# Angular and polarisation patterns of dipole emission

## 1. Premises and conventions

The derivation rests on five premises.

1. A single atom or ion is fixed at the origin in free space, and the field starts in its vacuum state.
2. The atom decays from an upper level of angular momentum $J_e$ to one lower level of angular momentum $J_g$. The sublevels $|J_e m_e\rangle$ and $|J_g m_g\rangle$ are quantised along $z$, and all transitions between them have the same angular frequency $\omega$.
3. The coupling is the electric-dipole interaction $H=-\mathbf d\cdot\mathbf E(0)$. The dipole operator $\mathbf d$ is a Hermitian vector operator that connects the two levels.
4. The coupling is weak, with a decay rate much smaller than $\omega$, and is treated with Fermi's golden rule.
5. The upper sublevels start with populations $p_{m_e}$ that sum to 1, and with no coherences between them. Section 8 examines what changes without this premise.

We use SI units. A dot product contains no complex conjugation unless a star is written. The photon travels along $\mathbf n$, with polar angle $\theta$ measured from $z$ and azimuth $\phi$:

$$\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).$$

The unit vectors transverse to it are

$$\hat{\boldsymbol\theta}=(\cos\theta\cos\phi,\ \cos\theta\sin\phi,\ -\sin\theta),\qquad \hat{\boldsymbol\phi}=(-\sin\phi,\ \cos\phi,\ 0),$$

with $\hat{\boldsymbol\theta}\times\hat{\boldsymbol\phi}=\mathbf n$. A complex unit polarisation vector $\boldsymbol\epsilon$ stands for a wave proportional to $\mathrm{Re}[\boldsymbol\epsilon\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}]$. The spherical basis is

$$\mathbf e_0=\hat{\mathbf z},\qquad \mathbf e_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad \mathbf e_q^*\cdot\mathbf e_{q'}=\delta_{qq'}.$$

We define $\Delta m=m_e-m_g$, upper minus lower. A transition with $\Delta m=0$ is called $\pi$, and one with $\Delta m=\pm1$ is called $\sigma^\pm$.

## 2. The rate into one direction and one polarisation

Quantise the field in a periodic box of volume $V$. At the origin it is

$$\mathbf E(0)=i\sum_{\mathbf k,\boldsymbol\epsilon}\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\left(\boldsymbol\epsilon\,a_{\mathbf k\boldsymbol\epsilon}-\boldsymbol\epsilon^*a^\dagger_{\mathbf k\boldsymbol\epsilon}\right),$$

where $\omega_k=ck$ and $a^\dagger_{\mathbf k\boldsymbol\epsilon}$ creates a photon in the mode with wave vector $\mathbf k$ and polarisation $\boldsymbol\epsilon$.

> **Predict.** The atom goes from an upper state $e$ to a lower state $g$ and one photon appears. Does the amplitude contain $\boldsymbol\epsilon$ or $\boldsymbol\epsilon^*$?

The photon is made by the creation operator, which carries $\boldsymbol\epsilon^*$. With $\mathbf d_{ge}=\langle g|\mathbf d|e\rangle$,

$$\langle g;1_{\mathbf k\boldsymbol\epsilon}|H|e;0\rangle=i\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\;\boldsymbol\epsilon^*\cdot\mathbf d_{ge}.$$

For one polarisation, the box holds $Vk^2\,dk\,d\Omega/(2\pi)^3$ modes in the interval $dk$ and the solid angle $d\Omega$. The photon energy is $\hbar ck$, so the number of modes per unit energy and unit solid angle at resonance is $V\omega^2/(8\pi^3\hbar c^3)$. The golden rule multiplies this density by $2\pi/\hbar$ and by the squared matrix element:

$$\frac{d\Gamma_{\boldsymbol\epsilon}}{d\Omega}=\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2\varepsilon_0V}\,\frac{V\omega^2}{8\pi^3\hbar c^3}\,|\boldsymbol\epsilon^*\cdot\mathbf d_{ge}|^2=\frac{\omega^3}{8\pi^2\varepsilon_0\hbar c^3}\,|\boldsymbol\epsilon^*\cdot\mathbf d_{ge}|^2. \tag{1}$$

The box volume has cancelled.

## 3. Normalising the pattern

> **Predict.** The direction $\mathbf n$ does not appear explicitly in (1). How can the rate depend on it?

It enters through the condition that $\boldsymbol\epsilon$ be transverse to $\mathbf n$. The vectors $\hat{\boldsymbol\theta}$, $\hat{\boldsymbol\phi}$ and $\mathbf n$ form an orthonormal basis, so the sum over the two polarisations is the full squared length of the dipole less its longitudinal part:

$$|\hat{\boldsymbol\theta}\cdot\mathbf d_{ge}|^2+|\hat{\boldsymbol\phi}\cdot\mathbf d_{ge}|^2=|\mathbf d_{ge}|^2-|\mathbf n\cdot\mathbf d_{ge}|^2.$$

To integrate over directions we need $\int n_in_j\,d\Omega$. For $i\ne j$ the integrand is odd under a reflection and the integral vanishes. The three diagonal integrals are equal by symmetry and add up to $4\pi$. Hence $\int n_in_j\,d\Omega=(4\pi/3)\delta_{ij}$, and the polarisation sum integrates to $(4\pi-4\pi/3)|\mathbf d_{ge}|^2=(8\pi/3)|\mathbf d_{ge}|^2$. The rate of the transition is

$$\Gamma_{e\to g}=\frac{\omega^3|\mathbf d_{ge}|^2}{3\pi\varepsilon_0\hbar c^3}. \tag{2}$$

Divide (1) by (2) and write $\mathbf u=\mathbf d_{ge}/|\mathbf d_{ge}|$. The probability per unit solid angle, for one polarisation and for both together, is

$$W(\mathbf n,\boldsymbol\epsilon)=\frac{3}{8\pi}|\boldsymbol\epsilon^*\cdot\mathbf u|^2,\qquad W(\mathbf n)=\frac{3}{8\pi}\left(1-|\mathbf n\cdot\mathbf u|^2\right). \tag{3}$$

By construction $\int W(\mathbf n)\,d\Omega=1$. The frequency and the strength of the transition have dropped out, and the pattern is fixed by the complex unit vector $\mathbf u$.

## 4. The dipole vector of a transition between sublevels

> **Predict.** A transition with $\Delta m=0$ must look the same after any rotation about $z$. Which $\mathbf u$ does that suggest? Which vectors go into themselves, up to a phase, for $\Delta m=\pm1$?

Define the spherical components $d_q=\mathbf e_q\cdot\mathbf d$, so that $\mathbf d=\sum_q d_q\,\mathbf e_q^*$. They form a tensor operator of rank 1, and the Wigner–Eckart theorem gives

$$\langle J_em_e|d_q|J_gm_g\rangle=D\,\langle J_gm_g;1q|J_em_e\rangle.$$

This equation defines the reduced matrix element $D$, which is independent of $m_e$, $m_g$ and $q$. We choose the relative phase of the two levels so that $D$ is real, and use real Clebsch–Gordan coefficients in the Condon–Shortley convention.

The coefficient vanishes unless $q=m_e-m_g$. Thus $\Delta m$ is restricted to $0$ and $\pm1$, and a given pair of sublevels selects a single term of the sum over $q$. Writing $C_{m_eq}=\langle J_g,m_e-q;1q|J_em_e\rangle$, we have $\langle e|\mathbf d|g\rangle=D\,C_{m_eq}\,\mathbf e_q^*$. Since $\mathbf d$ is Hermitian, complex conjugation yields

$$\mathbf d_{ge}=D\,C_{m_eq}\,\mathbf e_q,\qquad q=\Delta m. \tag{4}$$

Up to a sign, $\mathbf u=\mathbf e_q$: a linear dipole along $z$ for $\pi$ transitions, and a dipole rotating in the $xy$ plane for $\sigma^\pm$ transitions.

Different lower sublevels are orthogonal final states, so their rates add. The normalisation of the coupled state $|J_em_e\rangle$ gives $\sum_qC_{m_eq}^2=1$. By (2), every upper sublevel therefore decays at the same total rate

$$\Gamma=\frac{\omega^3D^2}{3\pi\varepsilon_0\hbar c^3},$$

and $C_{m_eq}^2$ is its branching fraction into the channel $q$.

## 5. The two angular patterns

> **Predict.** One channel emits nothing along $z$. Which one is it, and does the other kind of channel have a dark direction anywhere?

Let $\mathbf A_q$ be the part of $\mathbf e_q$ transverse to $\mathbf n$. The definitions of Section 1 give the projections

$$\hat{\boldsymbol\theta}\cdot\mathbf e_0=-\sin\theta,\qquad \hat{\boldsymbol\phi}\cdot\mathbf e_0=0,$$

$$\hat{\boldsymbol\theta}\cdot\mathbf e_{\pm1}=\mp\frac{e^{\pm i\phi}}{\sqrt2}\cos\theta,\qquad \hat{\boldsymbol\phi}\cdot\mathbf e_{\pm1}=-\frac{i\,e^{\pm i\phi}}{\sqrt2}.$$

Collecting them,

$$\mathbf A_0=-\sin\theta\;\hat{\boldsymbol\theta},\qquad \mathbf A_{\pm1}=\mp\frac{e^{\pm i\phi}}{\sqrt2}\left(\cos\theta\;\hat{\boldsymbol\theta}\pm i\hat{\boldsymbol\phi}\right). \tag{5}$$

According to (3), the pattern summed over polarisations is $(3/8\pi)|\mathbf A_q|^2$:

$$\boxed{W_0(\theta)=\frac{3}{8\pi}\sin^2\theta,\qquad W_{\pm1}(\theta)=\frac{3}{16\pi}\left(1+\cos^2\theta\right).} \tag{6}$$

The integrals $\int\sin^2\theta\,d\Omega=8\pi/3$ and $\int(1+\cos^2\theta)\,d\Omega=16\pi/3$ confirm both normalisations.

The $\pi$ pattern vanishes along $z$, where its dipole is purely longitudinal, and peaks in the equatorial plane. The $\sigma^\pm$ pattern has no zero, and its value along $z$ is twice its equatorial value. Seen along $z$, both the $x$ and the $y$ component of the rotating dipole are transverse. Seen along $x$, the $x$ component is longitudinal and half of the squared length is lost.

## 6. Polarisation

> **Predict.** A $\sigma^+$ transition is viewed from $+z$, from the equator and from $-z$. What is the polarisation in each case?

For a transverse $\boldsymbol\epsilon$ the emission amplitude is proportional to $\boldsymbol\epsilon^*\cdot\mathbf A_q$. The photon that leaves along $\mathbf n$ therefore has the polarisation vector $\mathbf A_q/|\mathbf A_q|$. By (5), $\pi$ light is linearly polarised along $\hat{\boldsymbol\theta}$ wherever it is emitted. For $\sigma^\pm$ light the two components are a quarter period out of phase, so the field traces an ellipse with its major axis along $\hat{\boldsymbol\phi}$ and an axis ratio $|\cos\theta|$.

To describe the sense of rotation, introduce the helicity vectors

$$\boldsymbol\epsilon_s=\frac{\hat{\boldsymbol\theta}+is\hat{\boldsymbol\phi}}{\sqrt2},\qquad s=\pm1.$$

For $s=+1$ the field turns from $\hat{\boldsymbol\theta}$ towards $\hat{\boldsymbol\phi}$, a positive rotation about the direction of travel. The amplitudes are

$$\boldsymbol\epsilon_s^*\cdot\mathbf A_0=-\frac{\sin\theta}{\sqrt2},\qquad \boldsymbol\epsilon_s^*\cdot\mathbf A_{\pm1}=\mp\frac{e^{\pm i\phi}}{2}\left(\cos\theta\pm s\right).$$

Squaring them and using $s^2=1$ gives the patterns resolved by helicity:

$$W_{0,s}=\frac{3}{16\pi}\sin^2\theta,\qquad W_{\pm1,s}=\frac{3}{32\pi}\left(1\pm s\cos\theta\right)^2. \tag{7}$$

Their sums over $s$ return (6).

Define the degree of circular polarisation $P_{\rm c}$ as the pattern for $s=+1$ minus that for $s=-1$, divided by their sum. Define the degree of linear polarisation $P_{\rm l}$ in the same way from the patterns for $\hat{\boldsymbol\theta}$ and $\hat{\boldsymbol\phi}$. For $\pi$ light, $P_{\rm c}=0$ and $P_{\rm l}=1$. For $\sigma^\pm$ light, (7) and (5) give

$$P_{\rm c}=\pm\frac{2\cos\theta}{1+\cos^2\theta},\qquad P_{\rm l}=-\frac{\sin^2\theta}{1+\cos^2\theta}.$$

Because $4\cos^2\theta+\sin^4\theta=(1+\cos^2\theta)^2$, these obey $P_{\rm c}^2+P_{\rm l}^2=1$: the light of a single channel is fully polarised in each direction of emission.

A $\sigma^+$ photon thus has helicity $+1$ along $+z$ and helicity $-1$ along $-z$. In the equatorial plane it is linearly polarised along $\hat{\boldsymbol\phi}$, orthogonal to a $\pi$ photon that travels the same way.

## 7. Several populated sublevels

Under premise 5 the initial state is a statistical mixture of sublevels. All of them decay at the same rate, so the probability that the photon comes from channel $q$ is

$$w_q=\sum_{m_e}p_{m_e}C_{m_eq}^2,\qquad w_{-1}+w_0+w_{+1}=1.$$

With the final sublevel unobserved, the pattern is $W=\sum_qw_qW_q$.

> **Predict.** There are two independent weights. How many independent numbers does the shape of $W$ contain?

It contains one, because $W_{+1}=W_{-1}$. To display it, use the Legendre polynomial $P_2(x)=(3x^2-1)/2$. Substituting $\cos^2\theta=[1+2P_2(\cos\theta)]/3$ into (6) gives

$$W_0=\frac{1-P_2(\cos\theta)}{4\pi},\qquad W_{\pm1}=\frac{1+\tfrac12P_2(\cos\theta)}{4\pi}.$$

The weighted sum is

$$\boxed{W(\theta)=\frac{1+\beta P_2(\cos\theta)}{4\pi},\qquad \beta=\frac{w_{+1}+w_{-1}}{2}-w_0=\frac{1-3w_0}{2}.} \tag{8}$$

The pattern consists of an isotropic part and a part proportional to the rank-2 spherical harmonic $Y_{20}\propto P_2(\cos\theta)$. Since $0\le w_0\le1$, the anisotropy parameter $\beta$ lies between $-1$, for pure $\pi$ emission, and $1/2$, for pure $\sigma$ emission.

### Equal populations

> **Predict.** Set $p_{m_e}=1/(2J_e+1)$ for every sublevel. Will $w_0$ depend on $J_e$ and $J_g$?

We need the sum of $C_{m_eq}^2$ over $m_e$ at fixed $q$. The symmetry relation of the Clebsch–Gordan coefficients reads

$$\langle J_gm_g;1q|J_em_e\rangle^2=\frac{2J_e+1}{3}\,\langle J_gm_g;J_e,-m_e|1,-q\rangle^2.$$

Summed over $m_g$ and $m_e$, the squared coefficients on the right give the norm of the state $|1,-q\rangle$, which is 1. Therefore

$$\sum_{m_e}C_{m_eq}^2=\frac{2J_e+1}{3},\qquad w_q=\frac13$$

for each $q$ and for any dipole-allowed pair $J_e$, $J_g$. Then $\beta=0$ and $W=1/(4\pi)$: **equal sublevel populations without coherences radiate isotropically.**

This light is also unpolarised. The three $\mathbf e_q$ form an orthonormal basis, so $\sum_q|\boldsymbol\epsilon^*\cdot\mathbf e_q|^2=1$ for any unit vector $\boldsymbol\epsilon$. By (3), each transverse polarisation then has the same density, $(3/8\pi)(1/3)=1/(8\pi)$.

### The magic angle

> **Predict.** Is there a direction in which a detector blind to polarisation records the same signal for any set of populations?

By (8), any direction with $P_2(\cos\theta)=0$ has this property. **The rank-2 anisotropy vanishes at**

$$\boxed{\cos^2\theta_{\rm m}=\frac13.} \tag{9}$$

This defines the magic angle, $\theta_{\rm m}$ = 54.74°, and its supplement. There $W_0=W_{\pm1}=1/(4\pi)$, so shifting weight between channels leaves the sum unchanged.

The patterns all cross the isotropic value $1/(4\pi)$ at these two angles, as the plot of (8) against $\theta$ shows for pure $\pi$ emission, pure $\sigma^\pm$ emission and a mixture with $w_0=2/3$. Between the crossings a larger $\pi$ weight raises the signal, while nearer the $z$ axis it lowers it.

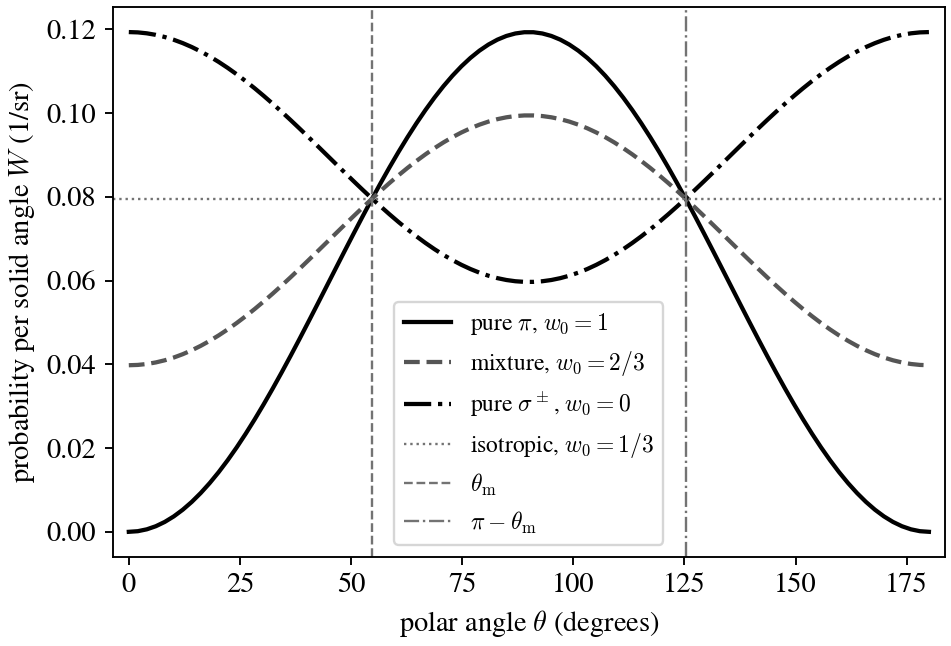

The polarisation at this angle still depends on the weights $w_q$. From (5), the pattern for $\hat{\boldsymbol\theta}$ minus that for $\hat{\boldsymbol\phi}$ is

$$\frac{3}{8\pi}\left[w_0-\frac{w_{+1}+w_{-1}}{2}\right]\sin^2\theta=-\frac{3\beta}{8\pi}\sin^2\theta.$$

Inserting $\sin^2\theta_{\rm m}=2/3$ and dividing by $W=1/(4\pi)$ gives $P_{\rm l}=-\beta$. A polariser at the magic angle thus measures the anisotropy parameter that has dropped out of the total signal.

## 8. The role of coherences

> **Predict.** Drop premise 5 but keep the populations equal. Must the emission still be isotropic?

Take $J_e=1$ and $J_g=0$, for which $m_e=q$ and the three allowed coefficients equal 1. Label the upper sublevels by $m_e$ and prepare the superposition

$$|e\rangle=\frac{|{-1}\rangle+|0\rangle-|{+1}\rangle}{\sqrt3}.$$

Each population is $1/3$. All three components decay to the same final state, so their amplitudes add, and (4) gives

$$\mathbf u=\frac{\mathbf e_{-1}+\mathbf e_0-\mathbf e_{+1}}{\sqrt3}=\sqrt{\frac23}\,\hat{\mathbf x}+\sqrt{\frac13}\,\hat{\mathbf z}.$$

This is a linear dipole pointing along $\theta=\theta_{\rm m}$, $\phi=0$. By (3) it emits nothing in that direction. Without premise 5, both the isotropy and the magic-angle value $1/(4\pi)$ can fail.

Equation (8) survives as an average over azimuth. For a given lower sublevel, different upper sublevels contribute with different $q$. By (5), their interference term $\mathbf A_{q'}^*\cdot\mathbf A_q$ varies as $e^{i(q-q')\phi}$ and averages to zero over $\phi$. What remains is the sum over populations that led to (8).

## 9. Collection by a lens

Restore premise 5. Model a lens in vacuum as accepting every photon inside a cone of half-angle $\alpha$, with numerical aperture $\mathrm{NA}=\sin\alpha$. Let the axis of the cone make an angle $\chi$ with $z$, and write $\mu_0=\cos\alpha$.

> **Predict.** The cone covers a range of $\theta$. If its axis is set at the magic angle, does the anisotropy cancel for a wide cone as well as for a narrow one?

Describe a direction in the cone by its angle $\vartheta$ from the lens axis and its azimuth $\psi$ about that axis, with $\psi=0$ on the side towards $z$. The spherical law of cosines gives

$$\cos\theta=\cos\chi\cos\vartheta+\sin\chi\sin\vartheta\cos\psi.$$

Square this and average over $\psi$. The cross term vanishes and $\cos^2\psi$ becomes $1/2$:

$$\overline{\cos^2\theta}=\cos^2\chi\cos^2\vartheta+\tfrac12\sin^2\chi\sin^2\vartheta.$$

Replacing each squared sine by one minus the squared cosine, we find

$$\overline{P_2(\cos\theta)}=\tfrac14\left(3\cos^2\chi-1\right)\left(3\cos^2\vartheta-1\right)=P_2(\cos\chi)\,P_2(\cos\vartheta).$$

With $\mu=\cos\vartheta$, the probability of collection follows from (8):

$$\eta=\frac12\int_{\mu_0}^1\left[1+\beta P_2(\cos\chi)P_2(\mu)\right]d\mu.$$

The integral of $P_2(\mu)$ over this interval is $\mu_0(1-\mu_0^2)/2$. Taking out the factor $1-\mu_0$ leaves

$$\boxed{\eta=\eta_{\rm iso}\left[1+\beta\,G\,P_2(\cos\chi)\right],\qquad \eta_{\rm iso}=\frac{1-\mu_0}{2},\qquad G=\frac{\mu_0(1+\mu_0)}{2}.} \tag{10}$$

Here $\eta_{\rm iso}$ is the fraction of the full solid angle inside the cone. The factor $G$ falls from 1 for a narrow cone to 0 for a hemisphere. At $\chi=\theta_{\rm m}$ the anisotropic term vanishes for every aperture. The efficiencies $\eta_\pi$ and $\eta_\sigma$ of the single channels follow from (10) with $\beta=-1$ and $\beta=1/2$.

For a lens on the $+z$ axis, $\mu=\cos\theta$, and (7) can be integrated directly. A $\sigma^+$ photon is collected with helicity $s$ with probability $\frac{3}{16}\int_{\mu_0}^1(1+s\mu)^2d\mu$, that is

$$\eta_{\sigma,+}=\frac{8-(1+\mu_0)^3}{16},\qquad \eta_{\sigma,-}=\frac{(1-\mu_0)^3}{16}. \tag{11}$$

A $\pi$ photon is collected with probability $\eta_\pi/2$ in each helicity.

## 10. Numerical illustration: collecting photons from Yb⁺

A Yb⁺ ion emits at 369 nm, a photon energy of 3.36 eV, and a lens of numerical aperture 0.6 collects the light. We represent the transition by an assumed model with $J_e=J_g=1/2$, no nuclear spin and no other decay channel, prepared in $m_e=+1/2$. The weights and the collected probabilities below belong to this model. The wavelength does not enter them, because $\omega$ cancelled in (3).

**Branching fractions.** Write the product states as $|m_g,q\rangle$. Applying the lowering operator to $|\tfrac12,1\rangle$ and normalising gives the state of total angular momentum $3/2$ and projection $1/2$:

$$\sqrt{\tfrac23}\,|\tfrac12,0\rangle+\sqrt{\tfrac13}\,|{-\tfrac12},1\rangle.$$

The state of total angular momentum $1/2$ with the same projection is orthogonal to it, so its squared coefficients are interchanged. Hence $w_0=1/3$ for the $\pi$ decay to $m_g=+1/2$, and $w_{+1}=2/3$ for the $\sigma^+$ decay to $m_g=-1/2$.

**Aperture.** The half-angle is $\alpha$ = 36.9°, which gives $\mu_0$ = 0.800, $\eta_{\rm iso}$ = 0.100 and $G$ = 0.720.

> **Predict.** All the population is in one sublevel. Which lens position collects the most photons, and which best singles out the $\sigma^+$ decay?

The table lists the efficiencies from (10), the total $\eta=\tfrac13\eta_\pi+\tfrac23\eta_\sigma$, and the share $f_\sigma=\tfrac23\eta_\sigma/\eta$ of collected photons that come from the $\sigma^+$ channel.

| Lens axis | $\eta_\pi$ | $\eta_\sigma$ | $\eta$ | $f_\sigma$ |
|---|---|---|---|---|
| Along $z$, $\chi=0$ | 0.0280 | 0.136 | 0.100 | 0.907 |
| Magic angle, $\chi=\theta_{\rm m}$ | 0.100 | 0.100 | 0.100 | 0.667 |
| Equatorial, $\chi=\pi/2$ | 0.136 | 0.0820 | 0.100 | 0.547 |

The total is the same in all three positions, because $w_0=1/3$ makes $\beta=0$. Equal populations are therefore sufficient for isotropy but not necessary. The value of $\eta_\sigma$ along $z$ equals that of $\eta_\pi$ at the equator, since $\beta P_2(\cos\chi)=1/2$ in both cases.

The share $f_\sigma$ is also the probability that the ion is left in $m_g=-1/2$, given that its photon entered the lens. It is largest for the lens along $z$, where $P_2(\cos\chi)$ has its maximum and the cone is centred on the zero of the $\pi$ pattern.

> **Predict.** Keep the lens along $+z$ and add an ideal filter that passes helicity $+1$ and blocks helicity $-1$ for every ray. Does it remove the $\pi$ photons?

It removes half of them, since by (7) they carry both helicities with equal probability. For $\sigma^+$ photons, (11) gives $\eta_{\sigma,+}$ = 0.1355 and $\eta_{\sigma,-}$ = 5.0 × 10⁻⁴, so the filter blocks 0.37 % of those collected. The probability per decay that a photon passes both lens and filter is

$$\eta_{\rm f}=\tfrac23\,\eta_{\sigma,+}+\tfrac16\,\eta_\pi.$$

The model ion thus delivers a photon in 10 % of its decays without the filter and in 9.50 % with it, while the filter raises the probability that a delivered photon signals $m_g=-1/2$ from 90.7 % to 95.1 %.